Question: How does the negative permittivity of a stripe-domain film scale, and where does the formula stop applying?

I am modelling a Pb(Zr,Ti)O₃ capacitor in which the ferroelectric film sits between two passive layers, each thicker than a domain. The film is split into antiparallel stripes of width w whose walls move freely. I have seen

ε_f = ε_c − π ε_s l / (4 ln2 · w), with ε_s = ε_p + √(ε_a ε_c).

What happens when each parameter becomes small or large, and where are the crossovers? For numbers I use a model capacitor with assumed parameters: film thickness l = 100 nm, each passive layer d = 20 nm, relative permittivities ε_a = 300 (in plane), ε_c = 100 (along the polar axis) and ε_p = 30 (passive), spontaneous polarisation P = 0.5 C/m² and wall energy γ = 0.05 J/m².

Answer:

In your model capacitor w = 11.5 nm and ε_f = −1900. The formula needs both the film and the passive layers to be thick on the scale of w, and a small net polarisation. All three conditions can be relaxed within one series.

PREMISES

The walls are thin, vertical and free to move, and the electrodes are equipotentials. The stripes have widths w(1+δ) and w(1−δ), so the net spontaneous polarisation is p = Pδ. The background response ε_a, ε_c is linear. D is the mean displacement and E the mean field in the film, both along the polar axis, so D = ε₀ε_c E + p.

DIMENSIONAL ANALYSIS

ε_f is dimensionless. The electrostatics is linear, so at given δ all fields scale as P/ε₀, and neither P nor ε₀ can appear in ε_f by itself. Multiplying every permittivity by one factor multiplies ε_f by the same factor. Hence

ε_f/ε_c = Φ(l/w, d/w, ε_a/ε_c, ε_p/ε_c, δ).

P, ε₀ and γ enter when w is set by energy minimisation.

THE MASTER FORMULA

The surface charge is a square wave with harmonics of wavenumber kₙ = nπ/w and amplitude

aₙ = 4P sin[nπ(1+δ)/2]/(nπ).

Solving for the potential in the film and in the passive layers gives an interface amplitude aₙ/(ε₀kₙSₙ), where

Sₙ = ε_p coth(kₙd) + ε_i coth(kₙl√(ε_a/ε_c)/2), ε_i = √(ε_aε_c).

The stray energy per area, both surfaces together, is Σ aₙ²/(2ε₀kₙSₙ), or

F = (4P²w/π³ε₀) Σ [1 − (−1)ⁿ cos(nπδ)]/(n³Sₙ).

To second order in p it changes by −2Λw p²/(πε₀ε_s), with

Λ = Σ (−1)ⁿ⁺¹ ε_s/(nSₙ).

At fixed D, minimise l(D−p)²/(2ε₀ε_c) + F over p. This gives E = F′(p)/l, and therefore

ε_f = ε_c − π ε_s l/(4Λw).

When both hyperbolic cotangents tend to 1, Sₙ → ε_s and Λ → ln2, which is your formula.

Letting w relax as well does not alter this linear result. By symmetry w shifts at order δ², and about an energy minimum that changes the energy at order δ⁴.

1. FILM THICKNESS l

Thick film, fixed w: the leading term is −πε_s l/(4 ln2 · w). The correction +ε_c has relative size 4 ln2 · wε_c/(πε_s l), here 0.0500. The electrodes behind the passive layers and the coupling between the two film surfaces add exponential corrections:

Λ ≈ ln2 − (2/ε_s)[ε_p e^(−2πd/w) + ε_i e^(−πl√(ε_a/ε_c)/w)].

Thin film, fixed w, thick passive layers: now Sₙ ≈ 2ε_c/(kₙl) + ε_p. For a smooth, slowly varying f, the alternating sum f(1) − f(2) + … is f(0)/2 + f′(0)/4 to this order. So

Λ ≈ (πε_s l/4wε_c)[1 − πε_p l/(4wε_c)].

The leading part cancels ε_c, and what remains is

ε_f → −π ε_p l/(4w).

The permittivity thus approaches zero from below. Your formula instead crosses zero at l₀ = 4 ln2 · wε_c/(πε_s). At that thickness the surface-coupling exponential equals 2^(−4ε_i/ε_s), which exceeds 1/16, so the surfaces are not decoupled there. With w and d kept at the model values, l₀ = 5.00 nm, and the full series gives ε_f = −26.1 instead of zero.

The full series stays negative where your formula turns positive, below l₀/w = 0.434. The plot shows both against l/w, together with the thin-film limit, for thick passive layers and fixed ε_a = 300, ε_c = 100 and ε_p = 30. Towards larger l/w the series joins your formula, and towards smaller l/w it approaches the thin-film line.

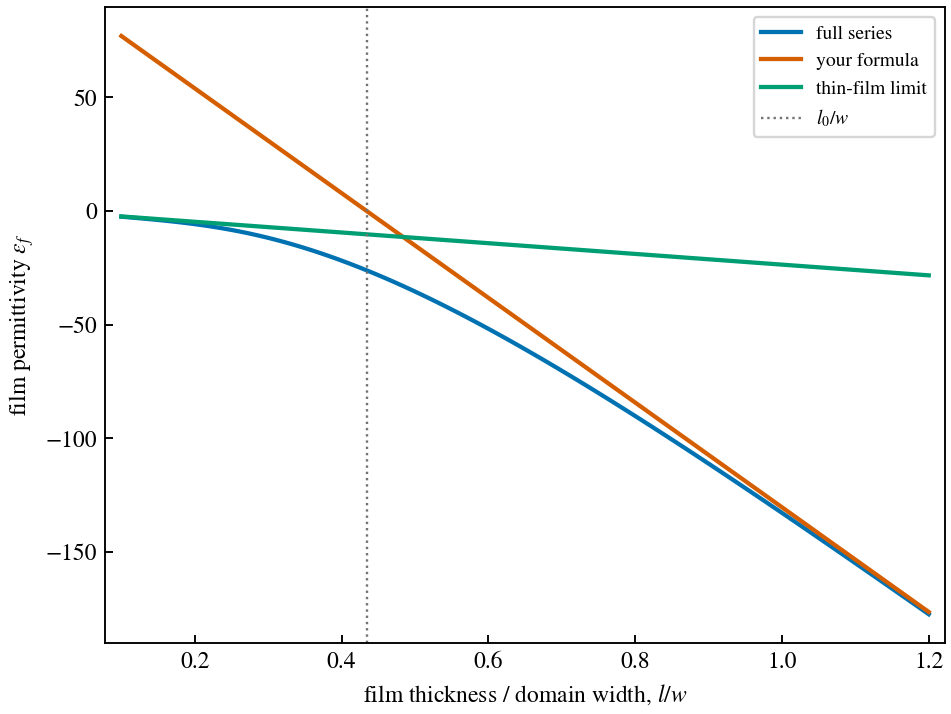

The thick and thin asymptotes meet at l* = 4wε_c/[π(ε_s/ln2 − ε_p)] = 5.57 nm.

2. PASSIVE THICKNESS d

Thick layers: the correction is the first exponential above. For your d, e^(−2πd/w) = 1.8 × 10⁻⁵.

Thin layers, thick film: Sₙ ≈ ε_p/(kₙd) + ε_i, and the same summation rule gives

ε_f ≈ ε_c − ε_p l/(2d) − π ε_i l/(4w).

The leading negative term depends on d and no longer on w. It meets the thick-layer result at d* = 2 ln2 · wε_p/(πε_s) = 0.750 nm.

3. PERMITTIVITIES

In the thick limits, the crossover is at ε_p = ε_i, here 173.

• ε_p ≪ ε_i: ε_s = ε_i(1 + ε_p/ε_i), so the film's own response sets the scale.
• ε_p ≫ ε_i: ε_s = ε_p(1 + ε_i/ε_p), so the passive layers set it.

Your model is on the first side, with ε_s = 203. Since ε_i = √(ε_aε_c), the same crossover reads ε_a = ε_p²/ε_c or ε_c = ε_p²/ε_a.

4. NET POLARISATION δ

Keep the number of walls fixed and both regions thick. Summing the series for F″(p) gives the differential permittivity

ε_f(δ) = ε_c − π ε_s l/{4w ln[2cos(πδ/2)]}.

• Small δ: the logarithm is ln2 − π²δ²/8, so the negative term grows in magnitude.
• δ = 1/2: the logarithm is half of ln2, so the negative term has doubled.
• δ = 2/3: the logarithm vanishes and ε_f(δ) diverges. The reverse field has its largest magnitude here, 1.32 × 10⁷ V/m in the model.
• δ > 2/3: ε_f(δ) is positive. As δ → 1 the logarithm tends to ln[π(1−δ)], and ε_f(δ) → ε_c.

5. WHEN w IS THE EQUILIBRIUM WIDTH

There are 1/w walls per unit length, so at δ = 0, with the film and the passive layers both thick on the scale of w, the energy per area is

γl/w + 7ζ(3)P²w/(π³ε₀ε_s).

Its minimum is at w = √(ℓ₀l), with ℓ₀ = π³ε₀ε_sγ/[7ζ(3)P²] = 1.33 nm. Then

ε_f = ε_c − (πε_s/4 ln2)√(l/ℓ₀),

and the negative term scales as P√(ε_s l/(ε₀γ)). Four times the thickness doubles it, and four times the wall energy halves it. The dependence on ε_s is weaker than at fixed w, because a larger ε_s also widens the domains.

NUMBERS FOR THE CAPACITOR

These are results of the assumed model, not material constants of Pb(Zr,Ti)O₃.

l/w = 8.68
d/w = 1.74
ε_f from your formula = −1899.5
ε_f from the full series = −1899.6

The layers are in series, so the inverse capacitance per area is (2d/ε_p + l/ε_f)/ε₀. It is also the curvature of the energy in D at fixed voltage, so it must be positive for stability. Here 2d/ε_p = 1.33 nm and l/|ε_f| = 0.0526 nm, so the stack meets this condition. Its capacitance is 1.04 times that of the two passive layers alone.

To leading order l/|ε_f| = 4 ln2 · w/(πε_s), so its ratio to 2d/ε_p is (2 ln2/π)(w/d)(ε_p/ε_s). The film's share is small because all three factors are below 1, with w/d = 0.576 and ε_p/ε_s = 0.148.